\section{Setting and dimensional analysis}

A nonrelativistic electron of mass $m$ moves in the field of two fixed point nuclei $A$ and $B$, a distance $R$ apart. Each has charge $Zq_e$, with $Z>0$ and $q_e$ the elementary charge. Spin is omitted. With $r_A$ and $r_B$ the distances to the nuclei,
\begin{equation}
\hat H=-\frac12\,\frac{\hbar^2}{m}\,\Delta-g\left(\frac1{r_A}+\frac1{r_B}\right),\qquad g=\frac{Zq_e^2}{4\pi\epsilon_0}.
\end{equation}
The constants $\hbar^2/m$ (energy times length squared) and $g$ (energy times length) fix one length and one energy,
\begin{equation}
a=\frac{\hbar^2}{mg}=\frac{a_0}{Z\mu},\qquad E_*=\frac ga=Z^2\mu E_h,\qquad \mu=\frac m{m_e},
\end{equation}
where $a_0$ is the Bohr radius and $E_h$ the Hartree energy. Measuring lengths in units of $a$ gives $\hat H=E_*h$, with
\begin{equation}
h(\rho)=T+V,\qquad T=-\tfrac12\Delta,\qquad V=-\frac1{r_A}-\frac1{r_B},\qquad \rho=\frac Ra=\frac{Z\mu R}{a_0}.
\end{equation}
Charge, mass and distance thus enter $h$ through the single parameter $\rho$. The nuclear repulsion is the constant $E_*Z/\rho$ and is left out of $h$. Write $\mathcal E(\rho)$ for the bottom of the spectrum of $h$.

Norms are those of $L^2(\mathbb R^3)$. The Sobolev spaces $H^1$ and $H^2$ consist of the $\psi\in L^2$ with $\nabla\psi\in L^2$ and $\Delta\psi\in L^2$ respectively. On $H^2$ the operator $T$ is self-adjoint and nonnegative.

For $\mathrm H_2^+$ take $Z=1$, $\mu=1$ and $R=2\,a_0=1.06$~\AA. Then $a=0.529$~\AA, $E_*=27.2$~eV and $\rho=2$.

\section{Hardy's inequality and the length $\ell$}

For smooth $\psi$ of compact support and a real vector field $\mathbf F$, integration by parts gives
\begin{equation}
0\le\|\nabla\psi+\mathbf F\psi\|^2=\|\nabla\psi\|^2+\int\left(\mathbf F^2-\nabla\cdot\mathbf F\right)|\psi|^2\,d^3x .
\end{equation}
Let $r$ be the distance from any fixed point. Choose first $\mathbf F=\hat{\mathbf r}/(2r)$, then $\mathbf F=\zeta\hat{\mathbf r}$ with $\zeta>0$. In both cases the surface term on a small sphere around $r=0$ vanishes with its radius. The bracket equals $-1/(4r^2)$ and $\zeta^2-2\zeta/r$ respectively, so
\begin{equation}\label{hardy}
\|\psi/r\|\le2\|\nabla\psi\|
\end{equation}
and, as quadratic forms,
\begin{equation}\label{hyd}
T-\zeta/r\ge-\zeta^2/2 .
\end{equation}
Both extend to $H^1$ by density. On $H^2$, the Cauchy--Schwarz inequality gives $\|\nabla\psi\|^2\le\|\psi\|\,\|\Delta\psi\|$. With $2\sqrt{xy}\le\ell x+y/\ell$, Hardy's inequality \eqref{hardy} becomes
\begin{equation}\label{key}
\|\psi/r\|\le\ell\,\|\Delta\psi\|+\frac1\ell\,\|\psi\|\qquad\text{for every }\ell>0 .
\end{equation}
Dimensionally $\ell$ is a length. For given $\psi$ the two terms cross at $\ell_\psi=(\|\psi\|/\|\Delta\psi\|)^{1/2}$, where their sum is least. The second term dominates below $\ell_\psi$, the first above it.

Scaling forces the power $1/\ell$. The normalised functions $\phi_\zeta(r)=(\zeta^3/\pi)^{1/2}e^{-\zeta r}$ have $\|\phi_\zeta/r\|=\sqrt2\,\zeta$ and $\|\Delta\phi_\zeta\|=\sqrt5\,\zeta^2$. If \eqref{key} holds with a coefficient $b(\ell)$ in place of $1/\ell$, then
\begin{equation}
b(\ell)\ge\max_{\zeta>0}\left(\sqrt2\,\zeta-\sqrt5\,\ell\zeta^2\right)=\frac1{2\sqrt5\,\ell}.
\end{equation}
The least admissible coefficient therefore lies between $0.224/\ell$ and $1/\ell$.

\section{Self-adjointness and three lower bounds}

\paragraph{The window for $\ell$.}
The Kato--Rellich theorem states the following. Let $T\ge0$ be self-adjoint, and let $V$ be symmetric on the domain of $T$, with $\|V\psi\|\le\delta\|T\psi\|+b\|\psi\|$ there and $\delta<1$. Then $T+V$ is self-adjoint on that domain and $T+V\ge-b/(1-\delta)$. The infimum of the admissible $\delta$ is called the relative bound.

Applying \eqref{key} at each nucleus gives
\begin{equation}
\|V\psi\|\le4\ell\,\|T\psi\|+\frac2\ell\,\|\psi\| .
\end{equation}
Since $\ell$ is arbitrary, the relative bound is zero. Hence $h(\rho)$ is self-adjoint on the same domain $H^2$ for every $\rho\ge0$. Each $\ell<1/4$ yields $h\ge-\Lambda(\ell)$, with
\begin{equation}
\Lambda(\ell)=\frac{2}{\ell(1-4\ell)}=\frac2\ell+\frac8{1-4\ell}.
\end{equation}
For small $\ell$, $\Lambda=2/\ell+8+O(\ell)$. At the other end of the window, $\Lambda=8/(1-4\ell)+8+O(1-4\ell)$. The two fractions cross at $\ell=1/8$, or $0.0661$~\AA\ for $\mathrm H_2^+$. This is also the minimum of $\Lambda$, and it gives $h\ge-32$.

\paragraph{Large spectral parameter.}
Let $G=(T+\lambda)^{-1}$ with $\lambda>0$. By \eqref{hardy}, $\|V\psi\|^2\le16\|\nabla\psi\|^2=32\langle\psi,T\psi\rangle$. The spectral theorem for $T$ then gives
\begin{equation}\label{res}
\|VG\|\le\sup_{\tau\ge0}\frac{\sqrt{32\,\tau}}{\tau+\lambda}=\sqrt{\frac8\lambda}\equiv\theta .
\end{equation}
Now $h+\lambda=(1+VG)(T+\lambda)$, and for $\theta<1$ the Neumann series for $(1+VG)^{-1}$ converges. Summing the norms of its terms beyond first order,
\begin{equation}
\left\|(h+\lambda)^{-1}-G+GVG\right\|\le\frac{\theta^2}{\lambda(1-\theta)} .
\end{equation}
For $\lambda\gg8$ the resolvent is the free one, of norm $1/\lambda$, with a leading correction of norm at most $\sqrt8\,\lambda^{-3/2}$. The crossover $\theta=1$ lies at $\lambda=8$. Every $-\lambda<-8$ is outside the spectrum, so $h\ge-8$.

\paragraph{The floor.}
Share the kinetic energy between the nuclei and use \eqref{hyd} with $\zeta=2$:
\begin{equation}\label{floor}
h=\tfrac12\left(T-\frac2{r_A}\right)+\tfrac12\left(T-\frac2{r_B}\right)\ge-2 .
\end{equation}
At $\rho=0$ the function $\phi_2$ attains this value, so no higher bound holds for all $\rho$. For $\mathrm H_2^+$ the three bounds are $-871$~eV, $-218$~eV and $-54.4$~eV.

\section{Any number of particles}

In this section use atomic units, $\hbar=m_e=q_e^2/(4\pi\epsilon_0)=1$. Take $N$ mobile particles with masses $m_i$ and kinetic energy $T_N$, and finitely many fixed nuclei. All charges $Q_i$ are arbitrary real numbers. Let $V_N=\sum Q_iQ_j/r_{ij}$, summed over pairs with at least one mobile member. Let $\mu_{ij}$ be the reduced mass of a pair, equal to the mobile mass when the partner is fixed.

Separating the centre of mass of a pair writes $T_N$ as the relative kinetic energy plus nonnegative terms. Apply \eqref{hardy} in the relative coordinate and integrate over the others: $\|\psi/r_{ij}\|^2\le8\mu_{ij}\langle\psi,T_N\psi\rangle$. Summing over pairs gives, for every $\delta>0$,
\begin{equation}
\|V_N\psi\|\le C\langle\psi,T_N\psi\rangle^{1/2}\le\delta\|T_N\psi\|+\frac{C^2}{4\delta}\|\psi\|,\qquad C=\sqrt8\sum|Q_iQ_j|\sqrt{\mu_{ij}} .
\end{equation}
The relative bound is again zero. Thus $T_N+V_N$ is self-adjoint on $H^2(\mathbb R^{3N})$ for any charges: there is no critical coupling. Repeating \eqref{res} with $C^2$ in place of $32$ gives $T_N+V_N\ge-C^2/4$. Like $E_*$, this bound is linear in a common factor on the masses and quadratic in a common factor on the pair couplings. For $\mathrm H_2^+$ it returns $-8$.

\section{Small separation}

Return to $h(\rho)$ and measure $r$ from the midpoint of the nuclei. Then
\begin{equation}
h(\rho)=h(0)+W,\qquad W=\frac2r-\frac1{r_A}-\frac1{r_B}.
\end{equation}
The hydrogenic operator $h(0)$ has ground state $\phi_2$ at $-2$, and the rest of its spectrum starts at $-1/2$. By Newton's shell theorem, the mean inverse distance from a point at distance $d$ from the centre of $\phi_\zeta$ is $\zeta J(\zeta d)$, where
\begin{equation}
J(w)=\frac4w\int_0^w r^2e^{-2r}dr+4\int_w^\infty re^{-2r}dr=\frac{1-(1+w)e^{-2w}}{w}.
\end{equation}
With $\zeta=2$ and $d=\rho/2$, the first-order shift is
\begin{equation}
\overline W=\langle\phi_2,W\phi_2\rangle=4-4J(\rho)=\tfrac83\rho^2+O(\rho^3).
\end{equation}
The variational principle gives $\mathcal E\le-2+\overline W$. A matching lower bound follows from three estimates for $f\in H^2$ orthogonal to $\phi_2$.

First, the triangle inequality gives $|1/r-1/r_A|\le\rho/(2rr_A)$, and likewise for $B$. By \eqref{hardy}, $|\langle f,Wf\rangle|\le4\rho\|\nabla f\|^2$.

Second, the monopole and dipole parts of $W$ cancel, so $W=O(r^{-3})$ at infinity and $rW$ is square integrable. Rescaling lengths by $\rho$ shows that $\|rW\|\propto\rho^{3/2}$. Hence, with a constant $k$ independent of $\rho$,
\begin{equation}
|\langle f,W\phi_2\rangle|\le\|f/r\|\,\|rW\|\,\phi_2(0)\le k\rho^{3/2}\|\nabla f\| .
\end{equation}

Third, the spectral gap gives $\langle f,(h(0)+2)f\rangle\ge\frac32\|f\|^2$. By \eqref{hyd} with $\zeta=4$, the same form is at least $\frac14\|\nabla f\|^2-2\|f\|^2$. Averaging with weights $3/5$ and $2/5$ bounds it below by $\frac1{10}(\|f\|^2+\|\nabla f\|^2)$.

For normalised $\psi=c\phi_2+f$ we have $|c|^2=1-\|f\|^2$, and the three estimates combine to
\begin{equation}
\langle\psi,(h+2)\psi\rangle\ge\overline W+\left(\tfrac1{10}-\overline W\right)\|f\|^2+\left(\tfrac1{10}-4\rho\right)\|\nabla f\|^2-2k\rho^{3/2}\|\nabla f\| .
\end{equation}
For small $\rho$ both brackets are positive. Minimising over $\|\nabla f\|$ shows that the right side is at least $\overline W-k^2\rho^3/(\frac1{10}-4\rho)$. Therefore
\begin{equation}\label{small}
\mathcal E(\rho)=-2+\tfrac83\rho^2+O(\rho^3),\qquad\rho\to0 .
\end{equation}

\section{Large separation}

Here we use Rayleigh--Schr\"odinger theory about the separated atoms, order by order in $1/\rho$. The unperturbed states are $\phi_A=\phi_1(r_A)$ and $\phi_B=\phi_1(r_B)$, both of energy $-1/2$. Integration in the spheroidal coordinates $(r_A\pm r_B)/\rho$ gives their couplings,
\begin{equation}
S(\rho)=\langle\phi_A,\phi_B\rangle=\left(1+\rho+\tfrac13\rho^2\right)e^{-\rho},\qquad X(\rho)=\langle\phi_A,\phi_B/r_A\rangle=(1+\rho)e^{-\rho}.
\end{equation}
These contribute to no power of $1/\rho$, so we may expand about $\phi_A$. With $z$ measured from $A$ towards $B$, the perturbation for $r_A<\rho$ is $-1/r_B=-1/\rho-z/\rho^2-\cdots$. Its first-order shift is $-J(\rho)=-1/\rho+O(e^{-2\rho})$.

The dipole term acts in second order. Differentiation verifies that
\begin{equation}
\left(T-\frac1{r_A}+\frac12\right)\chi=z\phi_A\qquad\text{for}\qquad\chi=z\left(1+\frac{r_A}2\right)\phi_A .
\end{equation}
The shift is $-\langle z\phi_A,\chi\rangle/\rho^4$. The moments $\langle r_A^2\rangle=3$ and $\langle r_A^3\rangle=15/2$ give $\langle z\phi_A,\chi\rangle=\frac13(3+\frac{15}4)=\frac94$. Different multipoles do not mix in second order, so the quadrupole enters at $\rho^{-6}$. Higher orders contain at least three factors of $\rho^{-2}$. Thus
\begin{equation}\label{large}
\mathcal E(\rho)=-\frac12-\frac1\rho-\frac9{4\rho^4}+O(\rho^{-6}),\qquad\rho\to\infty .
\end{equation}

\section{Charge and mass}

Put $E=E_*\mathcal E$. With $E$ in units of $E_h$ and $R$ in units of $a_0$, equations \eqref{small} and \eqref{large} read
\begin{equation}
E\simeq\begin{cases}-2\mu Z^2+\frac83\mu^3Z^4R^2, & Z\mu R\ll1,\\[4pt] -\dfrac{\mu Z^2}2-\dfrac ZR-\dfrac9{4\mu^3Z^2R^4}, & Z\mu R\gg1.\end{cases}
\end{equation}
Small charge or small mass at fixed $R$ leads to the united atom. Large charge or large mass leads to separated atoms. In the latter regime, adding the repulsion $Z^2/R$ leaves the Coulomb tail $Z(Z-1)/R$. It vanishes for $\mathrm H_2^+$, whose leading long-range interaction is therefore $-9/(4R^4)$.

\section{Crossovers and numbers}

The two terms of \eqref{small} reach the separated-atom value $-1/2$ at $\rho=3/4$. The first two terms of \eqref{large} violate the floor \eqref{floor} for $\rho<2/3$. Both estimates place the change of regime at $\rho$ of order one.

To follow the energy through this region, take the trial function $\phi_\zeta(r_A)+\phi_\zeta(r_B)$ and put $w=\zeta\rho$. Under dilation the kinetic energy scales as $\zeta^2$ and the potential energy as $\zeta$. Using $T\phi_B=(1/r_B-\frac12)\phi_B$, the Rayleigh quotient is
\begin{equation}\label{trial}
\mathcal E_v=\zeta^2t(w)+\zeta v(w)\ge\mathcal E(\rho),\qquad t=\frac{1-S+2X}{2(1+S)},\qquad v=-\frac{1+J+2X}{1+S},
\end{equation}
with $S$, $J$ and $X$ evaluated at $w$. Setting $\partial\mathcal E_v/\partial\zeta=0$ at fixed $\rho$ gives the optimised curve in parametric form:
\begin{equation}
\zeta=-\frac{v+wv'}{2t+wt'},\qquad\rho=\frac w\zeta .
\end{equation}
The table lists this upper bound, with each truncated expansion at its own end of the range.

\begin{center}
\begin{tabular}{ccccc}
$\rho$ & $\zeta$ & $\mathcal E_v$ & Eq.~\eqref{small} & Eq.~\eqref{large}\\ \hline
$0.05$ & $1.994$ & $-1.9940$ & $-1.9933$ & --\\
$0.50$ & $1.779$ & $-1.7318$ & $-1.3333$ & --\\
$1.00$ & $1.538$ & $-1.4410$ & -- & --\\
$2.00$ & $1.239$ & $-1.0865$ & -- & $-1.1406$\\
$4.00$ & $1.028$ & $-0.7873$ & -- & $-0.7588$\\
$8.00$ & $0.997$ & $-0.6267$ & -- & $-0.6255$
\end{tabular}
\end{center}

Define the first crossover $\rho_c$ by $\mathcal E_v=-5/4$, halfway between the two limits. This gives $\rho_c=1.45$, or $R=0.769$~\AA\ for $\mathrm H_2^+$. At the fixed distance $R=2\,a_0$ the same crossover lies at $Z\mu=0.727$.

In the last two rows the upper bound lies below the three terms of \eqref{large}, so those terms miss part of the binding there. Setting $\zeta=1$ in \eqref{trial} exhibits an exponential contribution:
\begin{equation}
\mathcal E_v\big|_{\zeta=1}=-\frac12-\frac{J+X}{1+S}=-\frac12-\frac1\rho-\left(\frac{2\rho}3-\frac1\rho\right)e^{-\rho}+O(\rho^3e^{-2\rho}).
\end{equation}
Define the second crossover $\rho_x$ as the largest separation at which this trial-function term equals the polarisation term $9/(4\rho^4)$. This gives $\rho_x=10.6$, or $R=5.58$~\AA\ for $\mathrm H_2^+$. Beyond it the polarisation term is the larger.

The plot below shows the optimised bound $\mathcal E_v$ against $\rho$, with both crossovers marked and with the truncated expansions \eqref{small} and \eqref{large} cut off where they leave the interval between the floor $-2$ and the separated-atom value $-1/2$. The bound rises from one limit towards the other and follows each expansion at its own end of the range. Near $\rho_c$ neither expansion describes it, whereas at $\rho_x$ it can no longer be told from \eqref{large} on this scale.

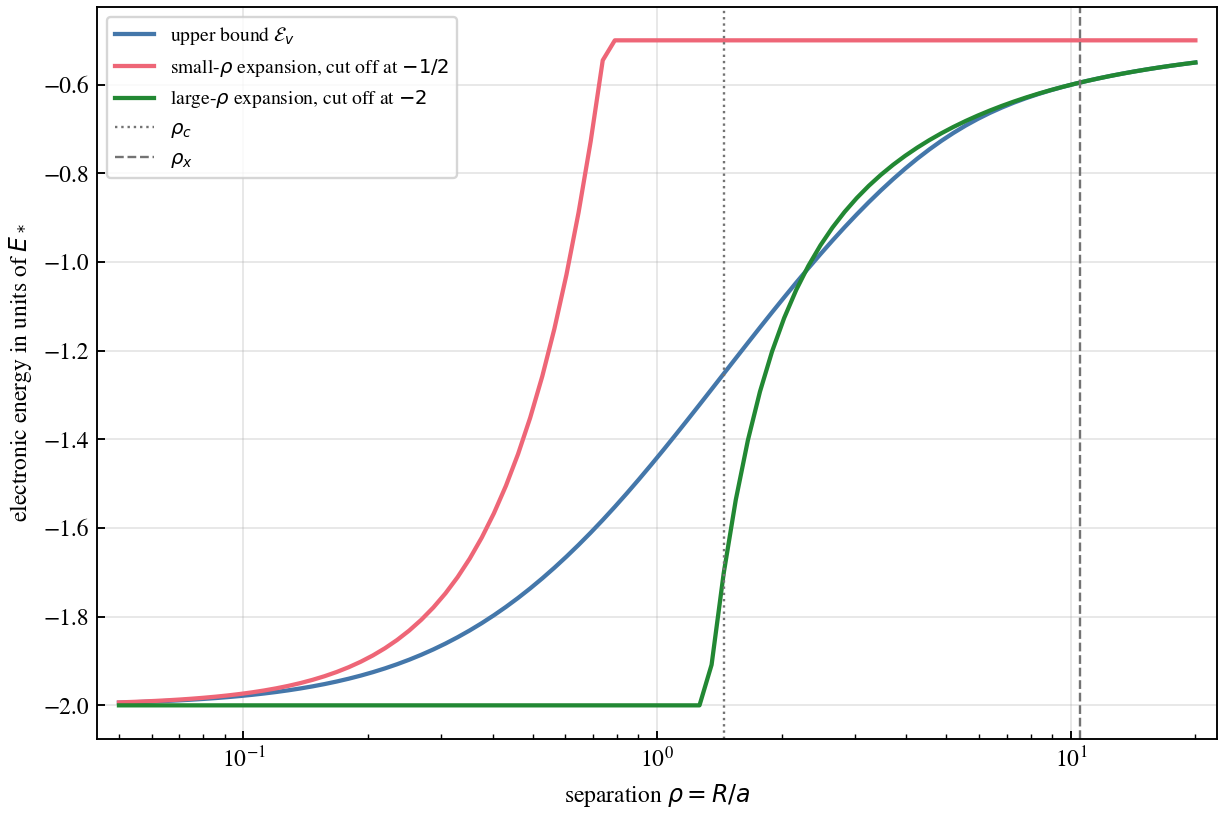

The chosen separation $\rho=2$ lies between $\rho_c$ and $\rho_x$. There $\zeta=1.24$, and \eqref{floor} and \eqref{trial} enclose the electronic ground-state energy:
\begin{equation}
-54.4\ \mathrm{eV}\le E\le -29.6\ \mathrm{eV}.
\end{equation}
Adding the nuclear repulsion of $13.6$~eV puts the fixed-nuclei energy of $\mathrm H_2^+$ at least $2.35$~eV below the value $-E_*/2$ of a separated hydrogen atom and proton.